Ion overdose on chlorinated sidewalls: finding the hidden parameters

THE SITUATION

A model GaAs ridge stands alone on a wide floor. Its two sidewalls are vertical and it carries no mask. Each etch cycle has two steps. Chlorine first converts the surface to a chlorinated layer, and Ar ions then remove that layer. The ions cross a collisional sheath and arrive with a directed energy E = 40 eV and some transverse motion.

Your task is to work backwards. From a few measured lengths you will infer the thickness removed in a complete cycle, the removal cross-section and the transverse temperature of the ions. Cover the text below each "Predict" until you have an answer.

The premises are:

1. Every ion has the same downward speed w = √(2E/M), where M is its mass. Each horizontal velocity component follows a Maxwell distribution of temperature T. Here T names the width of that distribution.
2. Ions travel in straight lines near the ridge. Reflected ions are left out, and floor depths are read where the ridge casts no shadow.
3. Chlorination restores the same full layer, of thickness h, on floor and walls before every ion step.
4. Ions remove chlorinated material alone, by first-order kinetics, with the same cross-section σ on floor and walls.

The ion fluence F is the number of ions per unit floor area in one cycle. The floor dose is the pure number D = σF.

THE READINGS

These values were made for the exercise and rounded as data are. Each run lasts N = 100 cycles and starts from an identical fresh ridge. The reference fluence is F₁ = 10¹⁵ cm⁻² per cycle.

Floor depth at F₁: V₁ = 27.5 nm
Floor depth at 2F₁: V₂ = 39.9 nm
Loss of ridge width at 20F₁: W = 39.6 nm
Loss of ridge width at a quarter of that last fluence: W′ = 11.9 nm

Each reading has an independent standard uncertainty u = 0.3 nm, rounding included. The widths are taken at a height that belongs to the sidewall throughout the run. E and the fluences are treated as exactly known. Keep W′ aside: it will test the model.

STEP 1. HOW MANY IONS REACH A WALL?

Predict: does the ratio of wall flux to floor flux depend on the ion mass?

Let n be the ion density and x the direction into one wall. Ions with vₓ > 0 strike that wall, so its flux is

n ∫₀^∞ vₓ √(M/(2πk_BT)) exp(−Mvₓ²/(2k_BT)) dvₓ = n √(k_BT/(2πM)).

The floor flux is nw = n√(2E/M). Division removes both n and M:

r = wall flux / floor flux = √(k_BT/(4πE)).

The mass cancels. Once r is known, the temperature follows from k_BT = 4πEr².

STEP 2. FROM FLUX TO ETCHED LENGTH

Let θ be the fraction of the chlorinated layer still present during the ion step. On the floor dθ/dF = −σθ, with θ = 1 at the start. The fraction removed is therefore 1 − exp(−D). A wall receives r times the fluence, so its removed fraction is 1 − exp(−rD).

Write H = Nh for the depth that N complete removals would give. Then

floor depth = H[1 − exp(−D)],
recess of one wall = H[1 − exp(−rD)].

Predict: which of these lengths is the measured loss of width?

Neither. The ridge recedes from both sides, so the loss of width is 2H[1 − exp(−rD)]. 

The lateral-to-vertical etch ratio, for one wall, is

A(D) = [1 − exp(−rD)] / [1 − exp(−D)].

STEP 3. THE FLOOR GIVES σ AND H

Predict: two floor depths are known and two floor parameters are unknown. Which combination of V₁ and V₂ removes H?

Take the quotient. With D₁ = σF₁ and p = exp(−D₁),

V₂/V₁ = (1 − p²)/(1 − p) = 1 + p.

Hence

p = V₂/V₁ − 1, D₁ = −ln p, H = V₁/(1 − p) = V₁²/(2V₁ − V₂).

A positive finite dose requires 0 < p < 1, which means V₁ < V₂ < 2V₁. The readings satisfy this. They give

p = 0.451,
D₁ = 0.796,
H = 50.1 nm,
h = H/N = 0.501 nm,
σ = D₁/F₁ = 0.0796 nm².

STEP 4. THE WALL GIVES r AND T

Predict: the floor received 20 times the reference fluence. Is the recess of a wall simply proportional to r?

No, because the layer on the wall is also being used up. Define the removed fraction of the wall layer, y = W/(2H). The wall dose is then

S = −ln(1 − y) = r·20·D₁.

The numbers are y = 0.395 and S = 0.503. With m = 20,

r = S/(mD₁) = 0.0316.

Step 1 turns this into

k_BT = 4πEr² = 0.501 eV,
T = 5820 K.

STEP 5. TEST THE MODEL WITH THE UNUSED READING

The wall dose is proportional to fluence. At a quarter of the fluence it is S/4, and exp(−S/4) = (1 − y)^(1/4).

Predict: will the loss of width be larger or smaller than W/4?

It will be larger. The removal rate falls as the layer is depleted, so the first quarter of the fluence removes more than a quarter of the total. The model gives

W′ = 2H[1 − (1 − y)^(1/4)] = 11.8 nm.

The reading is 11.9 nm, and the difference is smaller than u. A loss strictly proportional to fluence would give W/4 = 9.90 nm. Its distance from the reading exceeds three combined standard uncertainties of W′ and W/4. The data therefore support depletion of the wall layer over a proportional law.

Predict: does this success also confirm that floor and wall have equal cross-sections?

It does not. Suppose that the wall cross-section were cσ. The wall dose would become crσF, and the analysis would return cr where it claims to return r. All four lengths would be fitted equally well, while the reported temperature would be c²T. Equality of the cross-sections is a premise of the temperature, and these readings cannot test it.

STEP 6. CARRY THE ERRORS THROUGH

Begin with small changes of the floor readings. Differentiating the formulas of Step 3 gives

dD₁ = [(1 + p)dV₁ − dV₂]/(pV₁),
dH = [dV₂ − 2p dV₁]/(1 − p)².

Since the reading errors are independent, their contributions add in squares:

u(D₁) = u√[1 + (1 + p)²]/(pV₁) = 0.043,
u(H) = u√(1 + 4p²)/(1 − p)² = 1.3 nm.

The uncertainty of h is u(H)/N = 0.013 nm, and that of σ is u(D₁)/F₁ = 0.0043 nm².

Now consider r = S/(mD₁).

Predict: may you combine u(D₁), u(H) and the uncertainty of W in squares, as if they were independent?

You may not. D₁ and H come from the same two readings. If V₁ is read too high, D₁ comes out too high and H too low. The low H makes y and S too high. Numerator and denominator of r then rise together, and part of the error cancels. An error in V₂ acts the same way with all signs reversed.

The safe route goes back to the readings. From S = −ln(1 − y) and y = W/(2H),

dS/S = g(dW/W − dH/H), with g = y/[(1 − y)S].

Insert this, dH and dD₁ into dr/r = dS/S − dD₁/D₁, and use H(1 − p) = V₁. The result is

dr/r = c₁ dV₁/V₁ + c₂ dV₂/V₂ + c₃ dW/W,

c₁ = 2pg/(1 − p) − (1 + p)/(pD₁),
c₂ = (1 + p)[1/(pD₁) − g/(1 − p)],
c₃ = g.

Predict: what must c₁ + c₂ + c₃ be? Think of a ruler whose scale is wrong by a common factor.

The sum must be zero. The ratio r is a pure number built from quotients of lengths, so a common scale factor drops out. The algebra agrees: the terms with 1/(pD₁) cancel, and the terms with g add to g(2p − 1 − p + 1 − p)/(1 − p) = 0.

For the present readings

c₁ = −1.91,
c₂ = 0.606,
c₃ = 1.30.

The relative uncertainty of r is

u(r)/r = √[(c₁u/V₁)² + (c₂u/V₂)² + (c₃u/W)²] = 2.3 %.

Treating D₁ and H as independent would have given 6.5 %, more than twice as much. The largest of the three contributions comes from V₁, so that is the reading to improve first.

Predict: what happens to the relative uncertainty on the way from r to T?

It doubles, because T is proportional to r² and E is taken as known. The inferred parameters with their standard uncertainties, to first order in the reading errors, are

h = 0.501 ± 0.013 nm
σ = 0.0796 ± 0.0043 nm²
r = 0.0316 ± 7.4 × 10⁻⁴
k_BT = 0.501 ± 0.024 eV

The error formula also advises on the choice of F₁. Since V₁ = H(1 − p),

u(D₁)/D₁ = (u/H)√[1 + (1 + p)²]/[p(1 − p)D₁].

At fixed u and H this grows without limit as D₁ → 0, where 1 − p vanishes. It also grows without limit as D₁ → ∞, where pD₁ vanishes. The pair F₁, 2F₁ must therefore catch the floor while its layer is partly removed.

STEP 7. WHAT OVERDOSE DOES TO THE SHAPE

Predict: as the dose grows, does A rise steadily, or can it pass through a maximum?

Differentiate its logarithm:

d ln A/dD = r/[exp(rD) − 1] − 1/[exp(D) − 1] = [q(rD) − q(D)]/D,

where q(z) = z/[exp(z) − 1]. The derivative of q has the sign of exp(z) − 1 − z exp(z). This expression is zero at z = 0 and has derivative −z exp(z), so it is negative for z > 0. Thus q decreases, and for 0 < r < 1 the ratio A rises steadily. Its limits are r as D → 0 and 1 as D → ∞.

The inferred parameters give these removed fractions per cycle:

At F₁: floor 0.549, wall 0.0248, A = 0.0452
At 2F₁: floor 0.797, wall 0.0491, A = 0.0616
At 20F₁: floor 1.00, wall 0.395, A = 0.395

From the first line to the last, A grows by a factor of 8.74. The flux ratio r is the same in all three lines. Anisotropy is lost because the floor runs out of chlorinated material while the wall continues to lose it.

The floor dose D is varied in the figure at the fixed flux ratio r = 0.0316, and the fractions removed per cycle from floor and wall are plotted with their ratio A. At small D both fractions grow in proportion to the dose, and A stays close to r. Once the floor curve levels off at 1, A follows the wall curve upwards and merges with it.

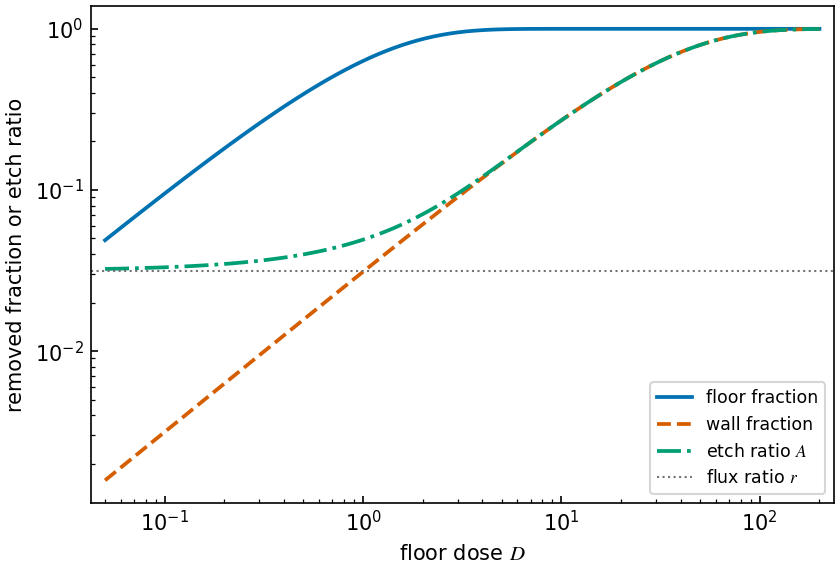

TWO PROBLEMS TO FINISH

Problem 1. The etch ratio A may not exceed 0.1. What is the largest permitted fluence, and how complete is the floor removal there?

Solution. Because A rises steadily and the limit lies between r and 1, there is one limiting dose. Solve

1 − exp(−rD) = 0.1[1 − exp(−D)]

numerically for D > 0. The root is D = 3.19, so the fluence is D/σ = 4.01 × 10¹⁵ cm⁻² per cycle. The floor then loses a fraction 0.959 of its layer in each cycle.

Problem 2. The directed energy is raised to 4E while T, σ, h and all fluences are held fixed. Predict the loss of width at 20F₁. Is it half of W?

Solution. Since r varies as 1/√E, it is halved, and the wall dose becomes S/2. The loss of width is

2H[1 − exp(−S/2)] = 2H[1 − √(1 − y)] = 22.3 nm.

This is more than W/2 = 19.8 nm. Halving the wall dose saves less than half of the loss, because the second half of the original dose acted on a layer that the first half had already thinned.